An electron moves along a line in a V-shaped well, $g|x|$, and a static field adds a term $Fx$ to its potential energy. The right side then rises with slope $g+F$, and the left side only with slope $\Delta = g-F$. As $F$ approaches $g$, the left side becomes a long, gentle ramp, while the right side stays steep. The figure shows bound levels of this one-dimensional model, with energies $E$ measured from the bottom of the V. The black curves are exact solutions of the Schrödinger equation, and the dashed curves keep only the two leading terms for small $\Delta$. In panel (b), energies are divided by $\Delta^{2/3}/2^{1/3}$, the natural energy unit of the ramp, so the same curves serve for every $g$.

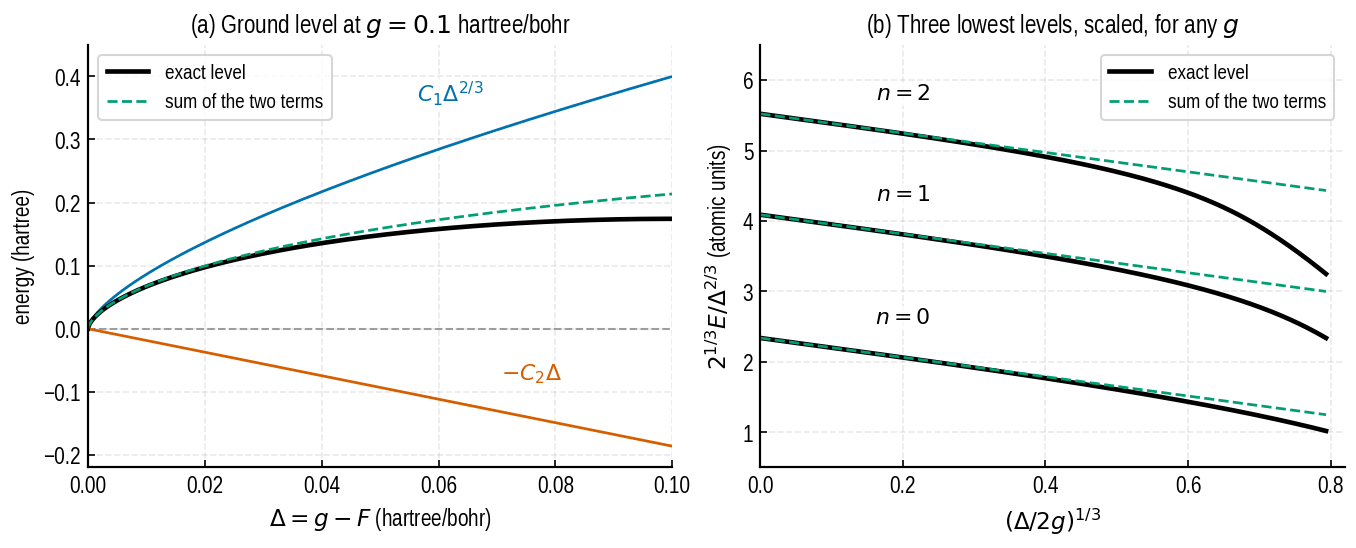

**Question.** A well with $g = 0.1$ hartree/bohr is in a field that leaves $\Delta = 0.0016$ hartree/bohr. It is replaced by a well with $g = 0.8$ hartree/bohr, and the field is readjusted so that $\Delta$ is again 0.0016 hartree/bohr. The ramp is unchanged, but the steep side is now about eight times as steep. What happens to the three lowest levels?

**A.** Each level rises to four times its former energy, and so do the gaps between them.

**B.** Each level rises by about 7%, and the gaps widen by the same percentage.

**C.** Each level rises by about 0.0015 hartree, and the gaps hardly change.

**D.** Each level rises by about 0.0026 hartree, and the gaps hardly change.

---

**Answer: C.**

First find the two wells on the horizontal axis of panel (b). The old one sits at $(0.0016/0.2)^{1/3} = 0.2$ and the new one at $(0.0016/1.6)^{1/3} = 0.1$. The change of well is therefore a step of 0.1 to the left, in a region where black and dashed curves lie almost on top of each other.

To find the rise accurately, use the whole length of a dashed line. Extend it to 0.8, read its total drop from the left axis, and take one eighth. This gives about 0.14 scaled units. Repeat this for the other two dashed lines: they are parallel, so the result is the same for all three levels.

Now convert to energy. The unit is $0.0016^{2/3}/2^{1/3} = 0.0109$ hartree, so each level rises by about $0.14 \times 0.0109 = 0.0015$ hartree. Since all three move up together, their gaps barely change.

The physics is that of a slightly soft wall. Seen from the long ramp, the steep side acts almost like a hard wall at $x=0$, but the wave leaks a short distance into it. The electron behaves as if a hard wall stood a little farther to the right, at $x = C_2$. The ramp, continued to that point, reaches down by an extra $C_2\Delta$, and every low level sinks by this amount.

Panel (a) lets you measure the leak. Divide the depth of the orange line at its right end by the value of $\Delta$ there: the result is a length, just under 2 bohr for $g=0.1$ hartree/bohr. This length varies as $g^{-1/3}$, so an eightfold $g$ halves it. Half of the old lowering is given back, which again makes about 0.0015 hartree.

**Why A fails.** The levels of the V-shaped well do scale as $g^{2/3}$, and $8^{2/3}=4$, provided that *both* slopes grow eightfold. Then $\Delta/2g$ would stay fixed, you would remain at the same place in panel (b), and only the energy unit would grow by a factor of four. Here the ramp keeps its slope, so the unit stays the same and the position in the panel changes.

**Why B fails.** Seven percent is right for the ground level: 0.14 is about 7% of its scaled height at 0.2. For $n=2$, the same rise is added to a much larger energy and amounts to less than 3%. A common percentage would require the upper dashed lines to be steeper in proportion to their height. The wall's displacement instead adds a common energy shift.

**Why D fails.** This option treats the leak length as proportional to $1/g$. The lowering would then shrink to one eighth, giving back seven eighths of about 0.0030 hartree, or 0.0026 hartree. The cube root makes the wall much slower to harden: to halve the leak, you need eight times the slope.

**How far the rule reaches.** The common shift requires a level's energy to be small on the energy scale of the steep side. Higher levels lose this condition first. Follow the black curves to the right in panel (b) and compare how far each has fallen below its dashed line at 0.6. There, a change of $g$ at fixed $\Delta$ no longer moves the levels together, and the gaps change too.